# Phase of an absorbing mask film with multiple reflections

## Statement

A plane wave of vacuum wavelength $\lambda$ passes at normal incidence from a transparent substrate (medium 1, index $n_1$) into air (medium 3, index 1). In the covered area of a mask it crosses a film (medium 2) of thickness $d$ and complex index $N=n+i\kappa$, where $\kappa$ is the extinction coefficient. In the open area it passes from the substrate directly into air. With the time factor $e^{-i\omega t}$, the phase of the wave behind the covered area relative to the wave behind the open area is

$$
\varphi=\frac{2\pi(n-1)d}{\lambda}+\operatorname{Arg}\frac{t_{12}\,t_{23}}{1+r_{12}r_{23}\,e^{2ib}}-\operatorname{Arg}t_{13},
\qquad b=\frac{2\pi(n+i\kappa)d}{\lambda}. \tag{1}
$$

The Fresnel coefficients for the electric field of a wave going from medium $j$ toward medium $l$ are

$$
r_{jl}=\frac{N_j-N_l}{N_j+N_l},\qquad t_{jl}=\frac{2N_j}{N_j+N_l}, \tag{2}
$$

with $N_1=n_1$, $N_2=N$ and $N_3=1$. The symbol $\operatorname{Arg}$ denotes the principal value, in $(-\pi,\pi]$. With this choice $\varphi$ is a continuous function of $d$ that vanishes at $d=0$, and no multiple of $2\pi$ has to be added. Since the substrate is transparent, $t_{13}$ is real and positive and the last term of (1) is zero.

With $k_0=2\pi/\lambda$, the intensity behind the covered area relative to that behind the open area is

$$
T=\left|\frac{t_{12}\,t_{23}}{t_{13}\,(1+r_{12}r_{23}\,e^{2ib})}\right|^2 e^{-2k_0\kappa d}. \tag{3}
$$

To write the phase in real terms, define

$$
\begin{aligned}
g&=r_{12}r_{23}=\rho\,e^{i\theta}, & w&=g\,e^{2ib}=q\,e^{i\psi},\\
q&=\rho\,e^{-2k_0\kappa d}, & \psi&=\theta+2k_0nd,
\end{aligned} \tag{4}
$$

where $\rho=|g|$, and $\theta$ may be given any value if $g=0$. The phase is then the sum of a propagation term, an interface term and a multiple-reflection term,

$$
\varphi=\varphi_P+\varphi_I+\varphi_M, \tag{5}
$$

$$
\begin{aligned}
\varphi_P&=k_0(n-1)d,\\
\varphi_I&=-\arctan\frac{\kappa\,(|N|^2-n_1)}{n\,(|N|^2+n_1)+(n_1+1)|N|^2},\\
\varphi_M&=-\arctan\frac{q\sin\psi}{1+q\cos\psi}.
\end{aligned} \tag{6}
$$

The interface term is independent of the thickness. The two corrections to the propagation term obey

$$
|\varphi_I|\le\arcsin\rho,\qquad |\varphi_M|\le\arcsin q. \tag{7}
$$

## Premises and conventions

The results hold under the following premises.

1. **Media.** Each medium is linear, homogeneous, isotropic and nonmagnetic, with relative permittivity $N_j^2$ at the frequency $\omega=ck_0$. The substrate index $n_1$ is real and positive, the film has $n>0$ and $\kappa\ge0$, and the index of air is set to 1. The film index does not depend on $d$.
2. **Geometry.** The substrate fills $z<0$. In the covered area the film fills $0<z<d$ and air fills $z>d$. In the open area air fills $z>0$, so the substrate surface lies in the same plane in both areas. The interfaces are flat and abrupt and carry no surface current.
3. **Uniform areas.** Each area is treated as a laterally unbounded stack. The quantities $\varphi$ and $T$ compare these two stacks and contain no field scattered by an edge between them.
4. **Illumination.** A monochromatic plane wave travels in the substrate along $+z$, with the same amplitude and phase in both areas. No wave arrives from $z=+\infty$, and the wave reflected into the substrate does not return.

The physical field is the real part of the complex amplitude multiplied by $e^{-i\omega t}$. An amplitude $|E|e^{i\varphi}$ therefore stands for $|E|\cos(\omega t-\varphi)$, and a positive $\varphi$ means that the wave behind the film lags by the time $\varphi/\omega$. The same physical field is described with the time factor $e^{+i\omega t}$ by taking the complex conjugate of each amplitude. In that convention the film index reads $n-i\kappa$ and the argument of the amplitude ratio is $-\varphi$, while $T$ is unchanged.

## Derivation

### Step 1. Waves in a homogeneous layer

The media are isotropic and the incidence is normal, so the $x$ axis can be chosen along the electric field without loss of generality. Write $\mathbf E=E(z)\,\hat{\mathbf x}$ and $\mathbf H=H(z)\,\hat{\mathbf y}$. For the chosen time factor, Maxwell's curl equations in medium $j$ are $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0N_j^2\mathbf E$. The $y$ component of $\nabla\times\mathbf E$ is $E'$ and the $x$ component of $\nabla\times\mathbf H$ is $-H'$, where the prime denotes the derivative with respect to $z$. In terms of the scaled magnetic field $U=\mu_0cH$, and with $\varepsilon_0\mu_0c^2=1$, the equations become

$$
E'=ik_0U,\qquad U'=ik_0N_j^2E. \tag{8}
$$

Eliminating $U$ gives $E''+k_0^2N_j^2E=0$. Its general solution, with $U$ obtained from the first of equations (8), is

$$
E=a_+e^{ik_0N_jz}+a_-e^{-ik_0N_jz},\qquad
U=N_j\left(a_+e^{ik_0N_jz}-a_-e^{-ik_0N_jz}\right). \tag{9}
$$

The phase fronts of the wave with amplitude $a_+$ move toward $+z$, and those of the wave with amplitude $a_-$ move toward $-z$. In the film the forward wave varies as $e^{ik_0nz}e^{-k_0\kappa z}$, so for $\kappa>0$ it decays in its direction of travel.

The time-averaged Poynting flux along $z$ is $S=\operatorname{Re}(EU^*)/(2\mu_0c)$, where the star denotes the complex conjugate. Differentiating $EU^*$ with (8) gives $ik_0|U|^2-ik_0(N^*)^2|E|^2$ in the film. The first term is imaginary and $\operatorname{Im}N^2=2n\kappa$, so

$$
\left[\operatorname{Re}(EU^*)\right]'=-2k_0\,n\kappa\,|E|^2. \tag{10}
$$

The flux thus decreases along $z$ when $\kappa>0$. This shows that $n+i\kappa$ is the index of an absorbing medium for the time factor $e^{-i\omega t}$.

### Step 2. A single interface

The right-hand sides of (8) stay bounded across an interface without surface current. Integrating (8) over an interval that shrinks onto the interface therefore shows that $E$ and $U$ are both continuous there.

Let a wave of unit amplitude in medium $j$ meet a half-space of medium $l$, and refer the reflected amplitude $r_{jl}$ and the transmitted amplitude $t_{jl}$ to the plane of the interface. By (9), continuity of $E$ and of $U$ requires

$$
1+r_{jl}=t_{jl},\qquad N_j(1-r_{jl})=N_l\,t_{jl}.
$$

Inserting the first equation into the second gives $N_j-N_l=(N_j+N_l)\,r_{jl}$. The sum $N_j+N_l$ has a positive real part and cannot vanish, so the coefficients (2) follow. For incidence toward $-z$ the sign of $U$ is reversed in all three waves, which leaves the two equations unchanged. Hence (2) holds for either direction, and exchanging the indices gives $r_{lj}=-r_{jl}$.

### Step 3. The boundary conditions of the covered area

Give the incident wave unit amplitude at $z=0$. By (9) and premise 4 the field has the form

$$
E(z)=\begin{cases}
e^{ik_0n_1z}+r_f\,e^{-ik_0n_1z}, & z<0,\\
A\,e^{ik_0Nz}+B\,e^{-ik_0Nz}, & 0<z<d,\\
t_f\,e^{ik_0(z-d)}, & z>d.
\end{cases} \tag{11}
$$

The reflected amplitude $r_f$ is referred to the entrance face of the film, and the transmitted amplitude $t_f$ to its exit face. Continuity of $E$ and $U$ at $z=0$ gives

$$
1+r_f=A+B,\qquad n_1(1-r_f)=N(A-B). \tag{12}
$$

With $b=k_0Nd$, as in (1), continuity at $z=d$ gives

$$
Ae^{ib}+Be^{-ib}=t_f,\qquad N\left(Ae^{ib}-Be^{-ib}\right)=t_f. \tag{13}
$$

Equating the two left-hand sides of (13) yields $(N-1)Ae^{ib}=(N+1)Be^{-ib}$, which fixes $B$ in terms of $A$. Substituting this into the first of equations (13), and using $1+r_{23}=t_{23}$, fixes $t_f$ as well:

$$
B=r_{23}\,e^{2ib}A,\qquad t_f=t_{23}\,e^{ib}A. \tag{14}
$$

Next multiply the first of equations (12) by $n_1$ and add the second. The reflected amplitude drops out, leaving $2n_1=(n_1+N)A+(n_1-N)B$. Division by $n_1+N$ turns this into $t_{12}=A+r_{12}B$, and with $B$ from (14),

$$
\left(1+r_{12}r_{23}\,e^{2ib}\right)A=(1+w)\,A=t_{12}. \tag{15}
$$

### Step 4. The transmitted amplitude

Solving (15) requires $1+w\ne0$. From (2), the squared moduli of the two reflection coefficients are

$$
|r_{12}|^2=1-\frac{4n_1n}{(n_1+n)^2+\kappa^2},\qquad
|r_{23}|^2=1-\frac{4n}{(n+1)^2+\kappa^2}. \tag{16}
$$

Both are smaller than 1 because $n$ and $n_1$ are positive, so $\rho<1$. The round-trip factor is $e^{2ib}=e^{2ik_0nd}\,e^{-2k_0\kappa d}$, which gives the modulus $q$ and the angle $\psi$ of $w$ stated in (4). Since $\kappa\ge0$,

$$
q\le\rho<1,\qquad \operatorname{Re}(1+w)\ge1-q>0
$$

for each $d\ge0$. Equation (15) therefore has the unique solution $A=t_{12}/(1+w)$. The amplitude $t_f$ follows from (14). The amplitude $r_f=A+B-1$ follows from (12), and is simplified with $t_{12}=1+r_{12}$:

$$
t_f=\frac{t_{12}\,t_{23}\,e^{ib}}{1+r_{12}r_{23}\,e^{2ib}},\qquad
r_f=\frac{r_{12}+r_{23}\,e^{2ib}}{1+r_{12}r_{23}\,e^{2ib}}. \tag{17}
$$

Because $|w|<1$, the factor $1/(1+w)$ can be expanded in an absolutely convergent geometric series. With $r_{21}=-r_{12}$ this gives

$$
t_f=t_{12}\,e^{ib}\,t_{23}\sum_{m=0}^{\infty}\left(r_{23}\,r_{21}\,e^{2ib}\right)^m. \tag{18}
$$

The term $m=0$ is the wave that enters the film, crosses it once and leaves. Each further term contains one more round trip, consisting of a reflection at the air side ($r_{23}$), a crossing, a reflection at the substrate side from within the film ($r_{21}$) and a second crossing. Equation (17) thus contains the reflections of all orders. The plus sign in its denominator results from writing the internal reflection $r_{21}$ as $-r_{12}$.

### Step 5. Comparison with the open area

The open area has a single interface, at $z=0$. By Step 2, the same incident wave produces there the field $t_{13}\,e^{ik_0z}$ for $z>0$, with $t_{13}=2n_1/(n_1+1)$.

The two fields are compared in a common plane $z\ge d$, which lies in air in both areas. Their ratio is

$$
\tau=\frac{t_f\,e^{ik_0(z-d)}}{t_{13}\,e^{ik_0z}}=\frac{t_f}{t_{13}}\,e^{-ik_0d}.
$$

The coordinate $z$ cancels, so the ratio does not depend on which plane is chosen. The factor $e^{-ik_0d}$ accounts for the layer of air that the open-area wave crosses while the other wave crosses the film. Inserting (17) and separating $e^{ib}=e^{ik_0nd}\,e^{-k_0\kappa d}$ gives

$$
\tau=e^{ik_0(n-1)d}\;e^{-k_0\kappa d}\;\frac{t_{12}\,t_{23}}{1+r_{12}r_{23}\,e^{2ib}}\;\frac{1}{t_{13}}. \tag{19}
$$

Both transmitted waves are forward waves in air, for which $U=E$ and $S=|E|^2/(2\mu_0c)$. The ratio of their fluxes is therefore $T=|\tau|^2$, and (19) gives (3).

The argument of a product is the sum of the arguments of its factors, up to a multiple of $2\pi$. The first factor in (19) contributes $k_0(n-1)d$. The second is real and positive and contributes nothing. The third and fourth contribute the two remaining terms of (1). This proves (1) up to a multiple of $2\pi$.

### Step 6. The branch of the phase

Bringing $1+r_{12}r_{23}$ to a common denominator gives the numerator $(n_1+N)(N+1)+(n_1-N)(N-1)=2N(n_1+1)$. The product $t_{12}t_{23}$ equals $4n_1N/[(n_1+N)(N+1)]$. Dividing this product by $t_{13}$ shows that

$$
\frac{t_{12}\,t_{23}}{t_{13}}=\frac{2N(n_1+1)}{(n_1+N)(N+1)}=1+g. \tag{20}
$$

The ratio (19) can therefore be written as

$$
\tau=e^{ik_0(N-1)d}\,\frac{1+g}{1+w},\qquad
T=\frac{1+2\rho\cos\theta+\rho^2}{1+2q\cos\psi+q^2}\,e^{-2k_0\kappa d}. \tag{21}
$$

Define $\varphi_I=\operatorname{Arg}(1+g)$ and $\varphi_M=-\operatorname{Arg}(1+w)$. Since $|g|<1$ and $|w|<1$, both $1+g$ and $1+w$ lie in the open right half-plane. Each of the two angles then lies strictly between $-\pi/2$ and $\pi/2$, and their sum lies strictly between $-\pi$ and $\pi$. The sum is thus the principal argument of $(1+g)/(1+w)$. Multiplication by the positive number $t_{13}$ leaves a principal argument unchanged, so (20) gives

$$
\operatorname{Arg}\frac{t_{12}\,t_{23}}{1+w}-\operatorname{Arg}t_{13}=\varphi_I+\varphi_M.
$$

Hence (1), read with principal values, is the same as (5).

The number $1+w$ varies continuously with $d$ and stays in the right half-plane, so $\varphi_M$ and $\varphi$ are continuous in $d$. At $d=0$ one has $w=g$, so that $\varphi_M=-\varphi_I$, $\varphi=0$ and $\tau=1$. Two continuous arguments of the nonvanishing function $\tau(d)$ differ by a constant multiple of $2\pi$. Equation (1) is therefore the unique continuous phase that starts from zero at zero thickness.

### Step 7. Real forms and bounds

For a number in the right half-plane, the principal argument is the arctangent of the imaginary part divided by the real part. Applied to $1+w=1+q\cos\psi+iq\sin\psi$, this gives $\varphi_M$ in (6).

For the interface term, expand the denominator of the middle expression in (20) and divide numerator and denominator by $N$:

$$
1+g=\frac{2(n_1+1)}{D},\qquad D=N+\frac{n_1}{N}+n_1+1.
$$

The numerator is positive, so $\varphi_I=-\operatorname{Arg}D$. With $1/N=(n-i\kappa)/|N|^2$,

$$
|N|^2D=n\,(|N|^2+n_1)+(n_1+1)|N|^2+i\kappa\,(|N|^2-n_1).
$$

The real part is positive, and the arctangent rule gives $\varphi_I$ in (6).

To bound $\varphi_M$, note that $(1+w)\,e^{i\varphi_M}$ is real by the definition of $\varphi_M$. Setting its imaginary part to zero gives $\sin\varphi_M=-q\sin(\psi+\varphi_M)$, and hence $|\sin\varphi_M|\le q$. Together with $|\varphi_M|<\pi/2$ this yields $|\varphi_M|\le\arcsin q$. Substitution in (6) shows that the bound is reached when $\cos\psi=-q$. The same argument with $g$ in place of $w$ yields $|\varphi_I|\le\arcsin\rho$, which completes the proof of (1) to (7).

## Consequences

### The interface term

By (6), $\varphi_I$ vanishes for a transparent film. For an absorbing film with $|N|^2>n_1$ it is negative, so the two interfaces together reduce the lag. For an absorbing film with $|N|^2<n_1$ it is positive.

When $\kappa>0$, the modulus $q$ tends to zero with increasing thickness, and by (7) so does $\varphi_M$. The difference $\varphi-\varphi_P$ then tends to the constant $\varphi_I$. Absorption thus suppresses the multiple reflections in a thick film but leaves the phase offset of the interfaces in place.

### The multiple-reflection term

Keeping the term $m=0$ of (18) and dropping the rest gives the phase $\varphi_P+\varphi_I$. The error of this single-pass value is $\varphi_M$, which (7) bounds. The modulus $q$ in that bound is $\rho$ times the single-pass intensity factor $e^{-2k_0\kappa d}$, because two crossings attenuate the amplitude as much as one crossing attenuates the intensity.

Since $\varphi_M=-\operatorname{Im}\ln(1+w)$ with the principal logarithm, and $|w|<1$, the power series of the logarithm gives

$$
\varphi_M=\sum_{m=1}^{\infty}\frac{(-1)^m}{m}\,q^m\sin m\psi. \tag{22}
$$

The leading term is $-q\sin\psi$. The later terms are each at most $q^m/2$ in magnitude, so their sum is at most $q^2/[2(1-q)]$ in magnitude. For $g\ne0$, equations (4) and (6) show that $\varphi_M$ changes sign whenever $\psi$ passes a multiple of $\pi$, which happens at thickness intervals of $\lambda/(4n)$.

### Sensitivity to thickness

The thickness enters (21) through the exponential and through $w$, with $\partial w/\partial d=2ik_0Nw$. The logarithmic derivative of $\tau$ is therefore

$$
\frac1\tau\frac{\partial\tau}{\partial d}=ik_0(N-1)-\frac{2ik_0Nw}{1+w}.
$$

Its imaginary part is the slope of the phase. Using $w/(1+w)=(w+q^2)/|1+w|^2$,

$$
\begin{aligned}
\frac{\partial\varphi}{\partial d}&=k_0(n-1)-2k_0\operatorname{Re}\frac{Nw}{1+w}\\
&=k_0(n-1)-2k_0\,q\,\frac{n(\cos\psi+q)-\kappa\sin\psi}{1+2q\cos\psi+q^2}.
\end{aligned} \tag{23}
$$

A thickness error $\delta d$ changes the phase by $(\partial\varphi/\partial d)\,\delta d$ to first order.

At $d=0$ the logarithmic derivative is $ik_0[N(1-g)/(1+g)-1]$. From (2), $(1-g)/(1+g)=(N^2+n_1)/[N(n_1+1)]$, so the derivative equals $ik_0(N^2-1)/(n_1+1)$. The phase of a thin film is thus

$$
\varphi=k_0d\,\frac{n^2-\kappa^2-1}{n_1+1}+O(d^2).
$$

The initial slope depends on the extinction coefficient and on the substrate index, neither of which appears in $\varphi_P$.

For any thickness, $|w/(1+w)|\le q/(1-q)\le\rho/(1-\rho)$. By (23), a sufficient condition for the phase to increase strictly with $d$ is therefore

$$
\frac{2|N|\rho}{1-\rho}<n-1. \tag{24}
$$

### The half-wave thickness

Let $n>1$. The phase is continuous, starts from zero and grows without bound, because $\varphi_P$ does so while (7) limits the other two terms. A thickness $d_\pi$ with $\varphi=\pi$ therefore exists, and it is unique if (24) holds. At this thickness $\tau=-\sqrt T$, so the two transmitted fields have opposite signs.

Setting $\varphi_P=\pi$, and then $\varphi_P+\varphi_I=\pi$, gives two estimates of $d_\pi$:

$$
d_P=\frac{\lambda}{2(n-1)},\qquad d_I=d_P-\frac{\varphi_I}{k_0(n-1)}. \tag{25}
$$

By (5), the full condition reads $k_0(n-1)(d_\pi-d_I)=-\varphi_M(d_\pi)$. Since $|\varphi_M|\le\arcsin\rho$, the solution is at least $d_-=d_I-(\arcsin\rho)/[k_0(n-1)]$. This length is positive, because $|\varphi_I|$ and $\arcsin\rho$ are each smaller than $\pi/2$. As $q$ does not increase with thickness, $q(d_\pi)\le q(d_-)$, and a second use of (7) gives

$$
|d_\pi-d_I|\le\frac{\arcsin q(d_-)}{k_0(n-1)}. \tag{26}
$$

The right-hand side can be evaluated without solving for $d_\pi$.

### Energy balance

By (9) and (11), $\operatorname{Re}(EU^*)$ equals $n_1(1-|r_f|^2)$ at $z=0$ and $|t_f|^2$ at $z=d$. For the incident wave alone it equals $n_1$. Integrating (10) across the film and dividing by $n_1$ gives

$$
|r_f|^2+\frac{|t_f|^2}{n_1}+\frac{2k_0n\kappa}{n_1}\int_0^d|E|^2\,dz=1. \tag{27}
$$

The three terms are the reflected, transmitted and absorbed fractions of the incident flux. The relative transmittance $T$ is the second term divided by the fraction $t_{13}^2/n_1$ that the open area transmits.

## Numerical illustration

Consider a model of a MoSi film on fused silica at $\lambda$ = 248 nm. The film has the assumed constants $n$ = 2.1 and $\kappa$ = 0.5, and the substrate has the assumed index $n_1$ = 1.5. All the numbers below belong to this model. The aim is to find the half-wave thickness and the range of thickness that keeps the phase within ±2° of $\pi$.

Equation (2) gives $|r_{12}|$ = 0.215 and $|r_{23}|$ = 0.385. Their product $g$ has the modulus $\rho$ = 0.0827 and the angle $\theta$ = -132.8°. Since $|N|^2$ = 4.66 exceeds $n_1$, the interface term is negative, and (6) gives $\varphi_I$ = -3.68°. The left-hand side of (24) is 0.389, which is smaller than $n-1$ = 1.1. The phase therefore increases strictly with thickness, and the half-wave thickness is unique.

The estimates (25) are $d_P$ = 112.73 nm and $d_I$ = 115.03 nm. By (26), the half-wave thickness lies within 0.17 nm of $d_I$. Solving $\varphi=\pi$ with all three terms of (5) gives $d_\pi$ = 114.95 nm, which satisfies this bound.

The table lists the terms (6), their sum and the relative transmittance (21) for two thinner films, for $d_P$ and for $d_\pi$.

| $d$ (nm) | $\varphi_P$ (°) | $\varphi_I$ (°) | $\varphi_M$ (°) | $\varphi$ (°) | $T$ (%) |
|---|---|---|---|---|---|
| 10 | 15.97 | -3.68 | 3.42 | 15.71 | 66.49 |
| 50 | 79.84 | -3.68 | -0.19 | 75.97 | 26.40 |
| 112.73 | 180.00 | -3.68 | 0.07 | 176.39 | 5.19 |
| 114.95 | 183.56 | -3.68 | 0.12 | 180.00 | 4.90 |

In the thinnest film the interface and multiple-reflection terms have opposite signs, and their sum is smaller in magnitude than either. At $d_\pi$ absorption has reduced $q$ to 0.0045, so that (7) limits the magnitude of $\varphi_M$ to 0.26°. There the interface term is more than ten times as large in magnitude as the multiple-reflection term.

The decomposition (5) and the bound (7) on $\varphi_M$ are illustrated by plotting $\varphi-\varphi_P$ against the thickness, for $n$ = 2.1, $\kappa$ = 0.5, $n_1$ = 1.5 and $\lambda$ = 248 nm. The full result starts from zero and oscillates about the single-pass value $\varphi_I$, which it crosses at intervals of $\lambda/(4n)$ = 29.5 nm. It stays between the bounds $\varphi_I\pm\arcsin q$, which close in as absorption reduces $q$, so that near $d_\pi$, at the right end of the plot, little but the interface offset of -3.68° remains.

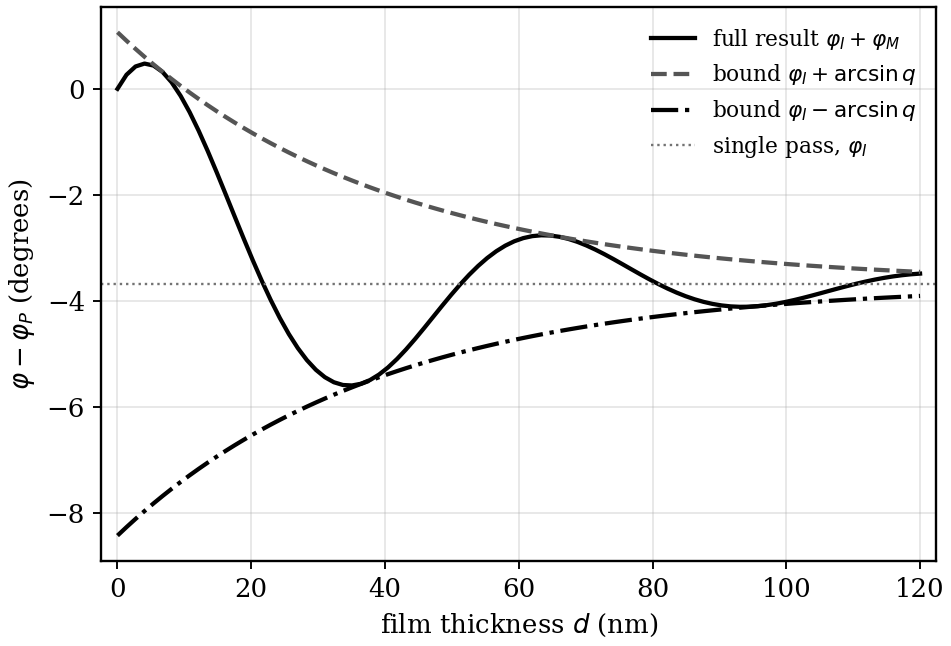

At $d_\pi$ the three terms of (27) show that 3.96 % of the incident flux is reflected, 4.70 % is transmitted and 91.33 % is absorbed. The open area transmits 96.00 %, and the ratio of the two transmitted fractions is $T$ = 4.90 %.

The slope (23) at $d_\pi$ is 1.618 degrees per nanometre, of which the propagation term supplies 1.597 degrees per nanometre. To first order, the phase window of ±2° corresponds to a thickness window of ±1.24 nm. Solving (5) for the two limiting phases gives the range from 113.72 nm to 116.19 nm. A model film made to the thickness $d_P$ is 2.23 nm too thin and falls short of the half-wave phase by 3.61°, which places it outside this window.